## Worked problem: leakage of a platinum-doped silicon rectifier at fixed switching speed

### Statement

Two abrupt p⁺-n silicon rectifiers have the same n-type base and the same hole lifetime in that base. They differ in the energy of the recombination centre. Rectifier A has a reference centre at the intrinsic level $E_i$. Rectifier B is doped with platinum, which is modelled by one level in the upper half of the gap. Compare their leakage.

**Given conditions**

- Temperature $T$ = 300 K, donor density $N_D$ = 10¹⁵ cm$^{-3}$.
- Total potential drop across the reverse-biased junction, built-in part included: $V$ = 100 V.

**Compiled values for silicon**

- Band gap $E_g$ = 1.12 eV at 300 K (Wing 2021).
- Static dielectric constant $\varepsilon_r$ = 11.7 at 300 K (Ioffe Institute).

**Assumed parameters of the model**

- Intrinsic density $n_i$ = 10¹⁰ cm$^{-3}$, with $E_i$ assumed at midgap.
- Platinum level at $E_c-E_t$ = 0.36 eV.
- Capture lifetimes $\tau_{p0}$ = 100 ns for holes and $\tau_{n0}$ = 400 ns for electrons, the same in A and B.

**Conventions.** Switching speed is measured by the decay time $\tau_r$ of excess holes in the neutral base at low injection. Leakage means the magnitude $J$ of the current density generated in the depletion region. Charge on the centres is left out, and the degeneracy factor of the level is set to one.

**Find**

1. The ratio $\tau_g/\tau_r$ of generation to recombination lifetime for one level, and its condition of validity.
2. The leakage of A and of B.
3. The possible level positions in a third rectifier, C, with the same base, the same $V$ and the same $\tau_{n0}/\tau_{p0}$, for which the readings are $\tau_r$ = 120 ns and $J$ = 4 × 10⁻⁸ A/cm$^2$.

### Solution

#### 1. The two lifetimes and their ratio

For one level in a nondegenerate semiconductor, the steady-state Shockley-Read-Hall net recombination rate is

$$
U=\frac{pn-n_i^2}{\tau_{p0}(n+n_1)+\tau_{n0}(p+p_1)},\qquad
n_1=n_i e^{x},\quad p_1=n_i e^{-x},\quad x=\frac{E_t-E_i}{kT}.
$$

**Generation.** In the depletion approximation $n$ and $p$ are set to zero over the width $W$. Then $U=-n_i/\tau_g$, where

$$
\tau_g=\tau_{p0}e^{x}+\tau_{n0}e^{-x}.
$$

**Recombination.** In the neutral base put $n=N_D+\Delta p$ and $p=p_0+\Delta p$, with $p_0=n_i^2/N_D$. To first order in $\Delta p$ the numerator is $(N_D+p_0)\Delta p$. With the rate written as $U=\Delta p/\tau_r$,

$$
\tau_r=\frac{\tau_{p0}(N_D+n_1)+\tau_{n0}(p_0+p_1)}{N_D+p_0}.
$$

Dropping $p_0$ leaves

$$
\tau_r=\tau_{p0}+\frac{\tau_{p0}n_1+\tau_{n0}p_1}{N_D}
=\tau_{p0}+\frac{n_i}{N_D}\,\tau_g .
$$

Hence $\tau_r=\tau_{p0}$ when $n_i\tau_g\ll N_D\tau_{p0}$. This condition contains both $n_1\ll N_D$ and $\tau_{n0}p_1\ll\tau_{p0}N_D$. With $\kappa=\tau_{n0}/\tau_{p0}$, the ratio is then

$$
\boxed{\;r\equiv\frac{\tau_g}{\tau_r}=e^{x}+\kappa e^{-x},\qquad r\ll\frac{N_D}{n_i}\;}
$$

**Lower bound.** Since $(\sqrt{\tau_{p0}e^{x}}-\sqrt{\tau_{n0}e^{-x}})^2\ge 0$,

$$
\tau_g\ge 2\sqrt{\tau_{n0}\tau_{p0}},
$$

with equality at $E_t-E_i=\tfrac12 kT\ln\kappa$. Here $kT$ = 0.0259 eV and $\kappa$ = 4.00. The smallest generation lifetime is therefore 400 ns, for a level 0.0179 eV above $E_i$.

#### 2. Leakage of rectifiers A and B

**Depletion width.** In the one-sided junction the field falls linearly from $qN_DW/(\varepsilon_r\varepsilon_0)$ to zero across $W$. Its integral is $V=qN_DW^2/(2\varepsilon_r\varepsilon_0)$, so

$$
W=\sqrt{\frac{2\varepsilon_r\varepsilon_0V}{qN_D}} .
$$

The data give $W$ = 0.00114 cm, the same for both rectifiers.

**Current.** Each unit volume generates $n_i/\tau_g$ electron-hole pairs per unit time, and each pair carries one elementary charge through the junction. Thus

$$
J=\frac{q n_i W}{\tau_g}.
$$

**Rectifier A.** With $x=0$,

$\tau_g=\tau_{p0}+\tau_{n0}$ = 100 ns + 400 ns = 500 ns.

**Rectifier B.** The level lies at

$E_t-E_i=E_g/2-(E_c-E_t)$ = 0.560 eV − 0.36 eV = 0.200 eV,

so $x$ = 7.74. The two terms of the ratio are $e^x$ = 2290 and $\kappa e^{-x}$ = 0.00175. Multiplication of their sum by $\tau_{p0}$ gives $\tau_g$ = 2.29 × 10⁵ ns.

The current of B is

$J$ = (1.60 × 10⁻¹⁹ C)(10¹⁰ cm$^{-3}$)(0.00114 cm)/(2.29 × 10⁻⁴ s) = 7.96 × 10⁻⁹ A/cm$^2$.

| Rectifier | $E_t-E_i$ (eV) | $\tau_g/\tau_{p0}$ | $\tau_g$ (ns) | $J$ (A/cm$^2$) |
|---|---|---|---|---|
| A, reference | 0 | 5.00 | 500 | 3.64 × 10⁻⁶ |
| B, platinum model | 0.200 | 2290 | 2.29 × 10⁵ | 7.96 × 10⁻⁹ |

The leakage of B is smaller by the factor 458.

**Check of equal speed.** The relative correction to $\tau_r=\tau_{p0}$ is $n_i\tau_g/(N_D\tau_{p0})$. It equals 5.00 × 10⁻⁵ for A and 0.0229 for B. The corrected decay times are 100.0 ns and 102.3 ns. The reduction in leakage thus costs little in decay time: the level of B is far enough from $E_i$ to slow generation, while $n_1$ = 2.29 × 10¹³ cm$^{-3}$ is still small against $N_D$.

The check of equal speed is extended to other level positions by plotting $\tau_g$ and the corrected $\tau_r$ against $E_t-E_i$, with $T$ = 300 K, $N_D$ = 10¹⁵ cm$^{-3}$, $n_i$ = 10¹⁰ cm$^{-3}$, $\tau_{p0}$ = 100 ns and $\tau_{n0}$ = 400 ns held fixed. From A to B, $\tau_g$ grows by the factor 458, while $\tau_r$ stays close to $\tau_{p0}$. For levels much farther from $E_i$ on either side, $\tau_r$ rises too, and the speed is no longer preserved.

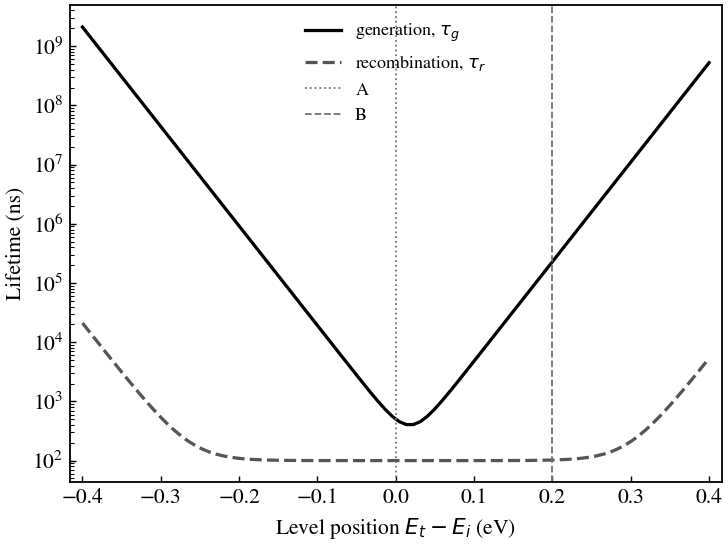

#### 3. Level position from the readings of rectifier C

The current gives

$\tau_g=qn_iW/J$ = 4.55 × 10⁴ ns,

and hence $r$ = 4.55 × 10⁴ ns / 120 ns = 380.

The relation $\tau_{p0}=\tau_r-(n_i/N_D)\tau_g$ shows that replacing $\tau_{p0}$ by $\tau_r$ makes a relative change of $n_ir/N_D$ = 0.00380. The ratio formula therefore applies.

With $y=e^x$ the formula becomes $y^2-ry+\kappa=0$, with roots

$$
y_\pm=\frac{r\pm\sqrt{r^2-4\kappa}}{2},\qquad y_+y_-=\kappa .
$$

For $r\gg2\sqrt{\kappa}$ they reduce to $y_+=r$ and $y_-=\kappa/r$. The two possible positions are

$$
E_t-E_i=kT\ln r
\qquad\text{or}\qquad
E_t-E_i=-kT\ln\frac{r}{\kappa}.
$$

Numerically:

- Upper level: $E_t-E_i$ = (0.0259 eV) ln(380) = 0.154 eV.
- Lower level: $E_t-E_i$ = −(0.0259 eV) ln(380/4.00) = −0.118 eV.

The distances from $E_i$ differ by $kT\ln\kappa$ = 0.0358 eV. They coincide when $\tau_{n0}=\tau_{p0}$. The two readings, even with $\kappa$ known, leave both positions possible. The upper one follows from $r$ and $T$ alone, whereas the lower one also requires $\kappa$.